\section*{Energy interpolation in SCF mixing: EDIIS, ADIIS and optimal damping}

A self-consistent-field (SCF) iteration produces a sequence of density matrices, each with an energy and a Fock matrix. Two schemes of direct inversion in the iterative subspace (DIIS), energy DIIS (EDIIS) and augmented Roothaan--Hall energy DIIS (ADIIS), mix the stored matrices with coefficients that minimise an energy expression built from these data. The problems below derive both expressions, find their difference and apply them to a model bond in a gate oxide.

\subsection*{Conventions}

Take a closed-shell system of $N$ electrons, fixed nuclei and a finite basis of real orthonormal spatial orbitals. Density and Fock matrices are real and symmetric. The density matrix $D$ is summed over spin. It is called admissible if $\mathrm{Tr}\,D=N$ and its eigenvalues, the occupation numbers, lie in the interval $[0,2]$. In a single determinant each orbital is empty or doubly occupied.

With the one-electron matrix $h$ and the two-electron integrals $(\mu\nu|\kappa\rho)$, in which $\mu,\nu$ belong to one electron and $\kappa,\rho$ to the other, define
\begin{equation}
G(D)_{\mu\nu}=\sum_{\kappa\rho}\left[(\mu\nu|\kappa\rho)-\tfrac12(\mu\kappa|\nu\rho)\right]D_{\kappa\rho}.
\end{equation}
The restricted Hartree--Fock energy, without the constant nuclear repulsion, and the Fock matrix are
\begin{equation}\label{eq:hf}
E(D)=\mathrm{Tr}\,hD+\tfrac12\mathrm{Tr}\,D\,G(D),\qquad F(D)=h+G(D).
\end{equation}
These formulas also define $E$ and $F$ for fractional occupations. A trace acts on the whole product that follows it. The stored iterates are $D_1,\dots,D_m$, with $E_i=E(D_i)$ and $F_i=F(D_i)$. A mixture is
\begin{equation}
\bar D=\sum_i c_iD_i,\qquad \sum_i c_i=1 .
\end{equation}

\subsection*{Problem 1. The energy as a quadratic function}

Expand $E(D+X)$ for a symmetric matrix $X$, identify the gradient of the energy, and find the Fock matrix of a mixture.

\paragraph{Solution.}
For real orbitals $(\mu\nu|\kappa\rho)=(\nu\mu|\kappa\rho)=(\kappa\rho|\mu\nu)$. The bracket in the definition of $G$ is therefore unchanged when the pairs $\mu\nu$ and $\kappa\rho$ are exchanged, and for symmetric $X$ and $Y$
\begin{equation}
\mathrm{Tr}\,X\,G(Y)=\mathrm{Tr}\,Y\,G(X).
\end{equation}
Since $G$ is linear, the two cross terms in $E(D+X)$ are equal, and
\begin{equation}\label{eq:taylor}
E(D+X)=E(D)+\mathrm{Tr}\,XF(D)+\tfrac12\mathrm{Tr}\,X\,G(X).
\end{equation}
The expansion ends at second order, and its linear term shows that $F$ is the gradient of $E$. Linearity of $G$, together with $\sum_i c_i=1$, also gives
\begin{equation}\label{eq:lin}
F_i-F_j=G(D_i-D_j),\qquad F(\bar D)=\sum_i c_iF_i .
\end{equation}

\subsection*{Problem 2. The EDIIS formula}

Express $E(\bar D)$ through the stored $E_i$, $F_i$ and $D_i$. Give a condition on the coefficients that keeps a mixture of admissible matrices admissible.

\paragraph{Solution.}
Put $B_{ij}=\mathrm{Tr}\,D_iG(D_j)=B_{ji}$. The one-electron energy is linear in $D$ and cancels from the difference
\begin{equation}\label{eq:gap}
E(\bar D)-\sum_i c_iE_i=\tfrac12\sum_{ij}c_ic_jB_{ij}-\tfrac12\sum_i c_iB_{ii}.
\end{equation}
Now introduce the stored quantities
\begin{equation}
M_{ij}=\mathrm{Tr}\,(F_i-F_j)(D_i-D_j).
\end{equation}
By Eq.~\eqref{eq:lin}, $M_{ij}=B_{ii}+B_{jj}-2B_{ij}$. Multiply by $c_ic_j$ and sum over both indices, using $\sum_j c_j=1$:
\begin{equation}
\sum_{ij}c_ic_jM_{ij}=2\sum_i c_iB_{ii}-2\sum_{ij}c_ic_jB_{ij}.
\end{equation}
This is $-4$ times the right side of Eq.~\eqref{eq:gap}. Hence $E(\bar D)=E^{\mathrm E}(c)$, with the EDIIS function
\begin{equation}\label{eq:ediis}
E^{\mathrm E}(c)=\sum_i c_iE_i-\tfrac14\sum_{ij}c_ic_j\,\mathrm{Tr}\,(F_i-F_j)(D_i-D_j).
\end{equation}
The double sum counts each pair twice. If it is written with the one-spin matrices $D_i/2$, the factor $1/4$ becomes $1/2$. Since $M_{ij}=M_{ji}$ and $M_{ii}=0$, the energy of every mixture follows from the stored energies and $m(m-1)/2$ traces, with no new evaluation of $G$.

The identity holds for coefficients of either sign. For admissibility, require in addition $c_i\ge0$. For any unit vector $v$, the number $v^{\mathsf T}\bar Dv$ is then a weighted mean of numbers between 0 and 2, so the occupations of $\bar D$ stay in that range. Its trace is $N$. EDIIS minimises Eq.~\eqref{eq:ediis} under $c_i\ge0$ and $\sum_i c_i=1$.

\subsection*{Problem 3. The ADIIS formula}

Choose one stored iterate, with index $n$, as the reference. Expand the energy of the mixture about it and compare the result with EDIIS.

\paragraph{Solution.}
Write $d_i=D_i-D_n$ and $f_i=F_i-F_n$. Because the coefficients sum to one, $\bar D=D_n+X$ with $X=\sum_i c_id_i$. Equation~\eqref{eq:lin} gives $G(X)=\sum_j c_jf_j$. Insertion into Eq.~\eqref{eq:taylor} yields $E(\bar D)=E^{\mathrm A}(c)$, with the ADIIS function
\begin{equation}\label{eq:adiis}
\begin{split}
E^{\mathrm A}(c)={}&E_n+\sum_i c_i\,\mathrm{Tr}\,(D_i-D_n)F_n\\
&+\tfrac12\sum_{ij}c_ic_j\,\mathrm{Tr}\,(D_i-D_n)(F_j-F_n).
\end{split}
\end{equation}
In Hartree--Fock theory, therefore,
\begin{equation}\label{eq:identity}
E^{\mathrm E}(c)=E(\bar D)=E^{\mathrm A}(c)
\end{equation}
for every reference $n$ and all coefficients of unit sum, however far apart the iterates lie. Minimised under the same constraints, the two functions have the same minimisers.

\subsection*{Problem 4. The difference in density-functional theory}

Let $E(D)$ now be a Kohn--Sham energy and $F(D)$ its gradient, the Kohn--Sham matrix. Assume that $E$ has three continuous derivatives along the segments joining $D_n$ to the other iterates. Keep Eqs.~\eqref{eq:ediis} and \eqref{eq:adiis} as definitions. Find $E^{\mathrm E}-E^{\mathrm A}$ and its order in the density differences.

\paragraph{Solution.}
Put $A_{ij}=\mathrm{Tr}\,d_if_j$, which need not be symmetric. From $D_i-D_j=d_i-d_j$ and $F_i-F_j=f_i-f_j$ follows $M_{ij}=A_{ii}+A_{jj}-A_{ij}-A_{ji}$, so that
\begin{equation}
-\tfrac14\sum_{ij}c_ic_jM_{ij}=-\tfrac12\sum_i c_iA_{ii}+\tfrac12\sum_{ij}c_ic_jA_{ij}.
\end{equation}
The last term is the double sum of ADIIS and cancels in the difference. What remains is $\sum_i c_i\,[E_i-E_n-\mathrm{Tr}\,d_iF_n-\tfrac12A_{ii}]$, that is,
\begin{equation}\label{eq:diff}
\begin{split}
E^{\mathrm E}-E^{\mathrm A}&=\sum_i c_i\,\tau_{in},\\
\tau_{in}&=E_i-E_n-\tfrac12\mathrm{Tr}\,(F_i+F_n)(D_i-D_n).
\end{split}
\end{equation}
The difference is linear in the coefficients. At $c_i=1$, EDIIS returns the stored energy $E_i$, whereas ADIIS returns $E_i-\tau_{in}$.

To find the order, define $e(z)=E(D_n+zd_i)$ for $0\le z\le1$. Its end slopes are $e'(0)=\mathrm{Tr}\,d_iF_n$ and $e'(1)=\mathrm{Tr}\,d_iF_i$. Two integrations by parts give
\begin{equation}
\int_0^1 z(1-z)\,e'''(z)\,dz=e'(0)+e'(1)-2\,[e(1)-e(0)].
\end{equation}
The right side equals $-2\tau_{in}$, so
\begin{equation}\label{eq:tau}
\tau_{in}=-\tfrac12\int_0^1 z(1-z)\,e'''(z)\,dz .
\end{equation}
Each derivative with respect to $z$ brings one factor $d_i$. Let $K$ bound the third derivative of $E$ on the segments, in the sense $|e'''|\le K\|d_i\|^3$ with $\|d_i\|^2=\mathrm{Tr}\,d_i^2$. The weight $z(1-z)$ integrates to $1/6$, so for $c_i\ge0$
\begin{equation}
|E^{\mathrm E}-E^{\mathrm A}|\le\frac{K}{12}\sum_i c_i\|d_i\|^3 .
\end{equation}
The two functions thus agree through second order in the density differences. The one-electron, Hartree and Hartree--Fock exchange energies are at most quadratic in $D$ and drop out of $e'''$. The difference comes from the non-quadratic part of the exchange-correlation energy. In Hartree--Fock theory every $\tau_{in}$ vanishes, which proves again that $E^{\mathrm E}=E^{\mathrm A}$.

\subsection*{Problem 5. Two iterates and optimal damping}

(a) For $\bar D=(1-\lambda)D_1+\lambda D_2$ and reference $n=2$, find the stationary points of both functions.

(b) In Hartree--Fock theory, let $D_1$ be admissible and let $D_2$ be the aufbau matrix of $F_1$, which doubly occupies its $N/2$ lowest eigenvectors. Find the best $\lambda$ in the interval $0\le\lambda\le1$.

\paragraph{Solution.}
(a) Define the initial slope and the curvature
\begin{equation}
s=\mathrm{Tr}\,F_1(D_2-D_1),\qquad M=M_{12}.
\end{equation}
Then $\mathrm{Tr}\,F_2(D_2-D_1)=s+M$, and the two functions reduce to
\begin{equation}\label{eq:two}
\begin{split}
E^{\mathrm E}&=(1-\lambda)E_1+\lambda E_2-\tfrac12\lambda(1-\lambda)M,\\
E^{\mathrm A}&=E_2-(1-\lambda)(s+M)+\tfrac12(1-\lambda)^2M .
\end{split}
\end{equation}
For $M\ne0$ their derivatives vanish at
\begin{equation}\label{eq:lam}
\lambda_{\mathrm E}=\frac12-\frac{E_2-E_1}{M},\qquad \lambda_{\mathrm A}=-\frac{s}{M}.
\end{equation}
Equation~\eqref{eq:diff} gives $\tau_{12}=E_1-E_2+s+M/2$, and hence
\begin{equation}\label{eq:shift}
\lambda_{\mathrm E}-\lambda_{\mathrm A}=\tau_{12}/M .
\end{equation}

(b) With $\tau_{12}=0$ both functions become
\begin{equation}\label{eq:parabola}
E(\bar D)=E_1+s\lambda+\tfrac12M\lambda^2 .
\end{equation}
In the eigenbasis of $F_1$, with eigenvalues $\varepsilon_k$, we have $\mathrm{Tr}\,F_1D=\sum_k\varepsilon_kD_{kk}$. For admissible $D$ the diagonal elements lie between 0 and 2 and sum to $N$, so the aufbau matrix minimises this trace. Consequently $s\le0$. If $s=0$, then $D_1$ minimises the trace formed with its own Fock matrix, which is the condition of self-consistency.

Suppose $s<0$. If $M>-s$, the parabola has its minimum inside the interval. If $M\le-s$, its slope obeys $s+M\lambda\le s(1-\lambda)\le0$ throughout, and the end point is best. This is the optimal damping rule:
\begin{equation}\label{eq:oda}
\lambda_*=\begin{cases}-s/M, & M>-s,\\ 1, & M\le-s.\end{cases}
\end{equation}
The energy falls by $s^2/(2M)$ in the first case and by $-s-M/2\ge-s/2$ in the second. Optimal damping is therefore two-iterate EDIIS, or equally two-iterate ADIIS, and it lowers the Hartree--Fock energy whenever $s<0$. The undamped step, $\lambda=1$, raises the energy when $s+M/2>0$.

\subsection*{Problem 6. A model bond in a gate oxide}

Model a polar bond by two electrons in two orthonormal orbitals, $a$ on the anion and $b$ on the cation. Assume a level offset $\Delta=4$~eV, a hopping energy $t=1.5$~eV, an on-site repulsion $(aa|aa)=(bb|bb)=U=12$~eV and an intersite repulsion $(aa|bb)=(bb|aa)=V=2$~eV. All other two-electron integrals are set to zero. The results below belong to this model, not to a real oxide. With
\begin{equation}
h=\begin{pmatrix}-\Delta/2&-t\\-t&\Delta/2\end{pmatrix},\qquad
D=\begin{pmatrix}1+q&p\\p&1-q\end{pmatrix},
\end{equation}
where $q$ is the charge transfer and $p$ the bond order, find the Hartree--Fock energy, the aufbau step, $s$, $M$ and the lowest energy.

\paragraph{Solution.}
The occupations are $1\pm\sqrt{q^2+p^2}$. Admissible matrices fill the unit disc in the $(q,p)$ plane, and determinants lie on its rim. The definition of $G$ gives $G_{aa}=UD_{aa}/2+VD_{bb}$, the same with $a$ and $b$ exchanged, and $G_{ab}=-Vp/2$. Equation~\eqref{eq:hf} becomes
\begin{equation}\label{eq:model}
E=\frac U2+V-\Delta q-2tp+\left(\frac U2-V\right)q^2-\frac V2p^2,
\end{equation}
\begin{equation}
F=\left(\frac U2+V\right)\mathbf 1-\frac12\begin{pmatrix}x&y\\y&-x\end{pmatrix},
\end{equation}
with $x=\Delta-2(U/2-V)q$ and $y=2t+Vp$. For a trial matrix $D'$ with coordinates $(q',p')$, the trace $\mathrm{Tr}\,FD'$ equals $2(U/2+V)-xq'-yp'$. Its minimum on the disc is the aufbau step,
\begin{equation}\label{eq:aufbau}
(q',p')=\frac{(x,y)}{\sqrt{x^2+y^2}} .
\end{equation}
With $\delta q=q_2-q_1$ and $\delta p=p_2-p_1$, the two traces of Problem 5 are
\begin{equation}\label{eq:sM}
s=-x_1\,\delta q-y_1\,\delta p,\qquad M=2(U/2-V)\,\delta q^2-V\,\delta p^2 .
\end{equation}

At fixed $q$, a positive $p$ gives a lower energy than $-p$, and the energy decreases as positive $p$ grows. The minimum therefore lies on the rim $p=\sqrt{1-q^2}$, where
\begin{equation}
\frac{dE}{dq}=-\Delta+\frac{2tq}{\sqrt{1-q^2}}+(U-V)q .
\end{equation}
For $U>V$ this derivative increases monotonically and has a single zero. It lies at $q=0.304$ and gives $E_{\min}=3.388$~eV.

\subsection*{Problem 7. Damping the first step of the bond}

Start from the aufbau matrix of $h$ and take one undamped step. Find the optimal mixture of these two iterates by EDIIS and by ADIIS. Then take one further step from the mixture.

\paragraph{Solution.}
The starting matrix follows from Eq.~\eqref{eq:aufbau} with $x=\Delta$ and $y=2t$. Applying the same equation with $x_1$ and $y_1$ gives the second iterate:
\begin{center}
\begin{tabular}{cccccc}
$i$ & $q_i$ & $p_i$ & $x_i$ (eV) & $y_i$ (eV) & $E_i$ (eV)\\ \hline
1 & $0.800$ & $0.600$ & $-2.400$ & $4.200$ & $5.200$\\
2 & $-0.496$ & $0.868$ & $7.969$ & $4.736$ & $7.611$
\end{tabular}
\end{center}
The undamped step reverses the polarity of the bond and raises the energy by $2.411$~eV. Equation~\eqref{eq:sM} gives $s=-4.237$~eV and $M=13.296$~eV, so that $s+M/2>0$, as Problem 5 requires for such a rise.

EDIIS uses the energy difference and ADIIS uses the slope. From Eq.~\eqref{eq:lam},
\begin{equation}
\lambda_{\mathrm E}=0.3187,\qquad \lambda_{\mathrm A}=0.3187.
\end{equation}
Both equal the optimal damping factor $\lambda_*$ of Eq.~\eqref{eq:oda}. The mixture has $q=0.387$ and $p=0.685$, with the admissible occupations $1.787$ and $0.213$. Each line of Eq.~\eqref{eq:two} predicts its energy as $4.525$~eV, and direct evaluation of Eq.~\eqref{eq:model} gives $4.525$~eV, in agreement with Eq.~\eqref{eq:identity}. The fall from $E_1$ is $s^2/(2M)=0.675$~eV.

The mixture now serves as the starting matrix. Its aufbau step leads to $q=0.203$ and $p=0.979$, with $s=-1.117$~eV and $M=0.099$~eV. Here $M<-s$, so Eq.~\eqref{eq:oda} selects the full step. The distance from $E_{\min}$, initially $1.812$~eV, is $0.069$~eV after these two steps. Two undamped steps instead end $2.335$~eV above $E_{\min}$, higher than the start.

\subsection*{Problem 8. The same two iterates with local exchange}

Replace the Hartree--Fock exchange of the bond by the local model functional
\begin{equation}
\phi(q)=-C\left[(1+q)^{4/3}+(1-q)^{4/3}\right],
\end{equation}
with an assumed strength $C=4$~eV. Keep $D_1$ and $D_2$ from Problem 7. Find the two damping factors and verify the third-order law.

\paragraph{Solution.}
The Hartree energy is $\tfrac12U(D_{aa}^2+D_{bb}^2)+VD_{aa}D_{bb}=U+V+(U-V)q^2$, so
\begin{equation}
E=U+V-\Delta q-2tp+(U-V)q^2+\phi(q).
\end{equation}
The slope at $D_1$ along the segment, and the change of slope between its ends, are
\begin{equation}
\begin{split}
s&=\left[-\Delta+2(U-V)q_1+\phi'(q_1)\right]\delta q-2t\,\delta p,\\
M&=2(U-V)\,\delta q^2+\left[\phi'(q_2)-\phi'(q_1)\right]\delta q .
\end{split}
\end{equation}
Their values are $s=-11.992$~eV and $M=26.828$~eV. The polynomial terms drop out of $\tau_{12}$, leaving
\begin{equation}
\tau_{12}=\phi(q_1)-\phi(q_2)+\tfrac12\left[\phi'(q_1)+\phi'(q_2)\right]\delta q=0.203\ \mathrm{eV}.
\end{equation}
Equation~\eqref{eq:lam} now gives $\lambda_{\mathrm E}=0.4546$ and $\lambda_{\mathrm A}=0.4470$, separated by $\tau_{12}/M=0.0076$ in accordance with Eq.~\eqref{eq:shift}. Direct minimisation of the energy along the segment gives $\lambda=0.4584$, which differs from both.

How far do the two functions depart from the true energy $E(\bar D)$ between the iterates? The figure shows both errors and their difference $(1-\lambda)\tau_{12}$ against $\lambda$, for $C=4$~eV and the reference $n=2$; with Hartree--Fock exchange all three would be zero. The EDIIS error tends to zero at both ends and changes sign in between, whereas ADIIS matches the energy and the slope at $D_2$ but lies $0.203$~eV too low at $D_1$.

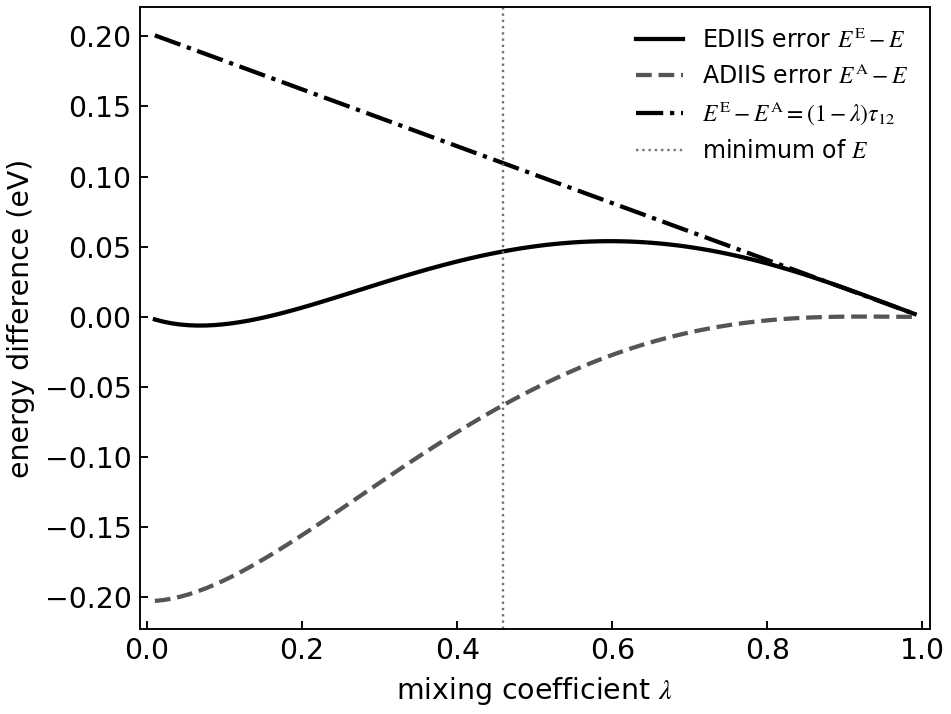

To test the order, replace $D_1$ by $D_2+\eta(D_1-D_2)$ and let $\eta$ decrease. Since $|q|<1$ on the segment, $\phi$ is smooth there, with
\begin{equation}
\phi'''(q)=\frac{8C}{27}\left[(1+q)^{-5/3}-(1-q)^{-5/3}\right].
\end{equation}
In Eq.~\eqref{eq:tau} we then have $e'''(z)=-\eta^3\delta q^3\,\phi'''(q_2-z\eta\,\delta q)$, and therefore
\begin{equation}
\lim_{\eta\to0}\frac{\tau_{12}}{\eta^3}=\frac{\delta q^3}{12}\,\phi'''(q_2)=-0.564\ \mathrm{eV}.
\end{equation}
Evaluating $\tau_{12}$ from the energies and slopes at the two ends gives
\begin{center}
\begin{tabular}{lccc}
$\eta$ & 0.1 & 0.01 & 0.001\\ \hline
$\tau_{12}/\eta^3$ (eV) & $-0.436$ & $-0.549$ & $-0.563$
\end{tabular}
\end{center}
The ratio approaches its nonzero limit. With local exchange, the EDIIS and ADIIS energies of the model bond thus differ by $(1-\lambda)\tau_{12}$, which is of third order in the separation of the iterates. With Hartree--Fock exchange both are the parabola of Eq.~\eqref{eq:parabola}, and both return the optimal damping factor $\lambda_*=0.3187$.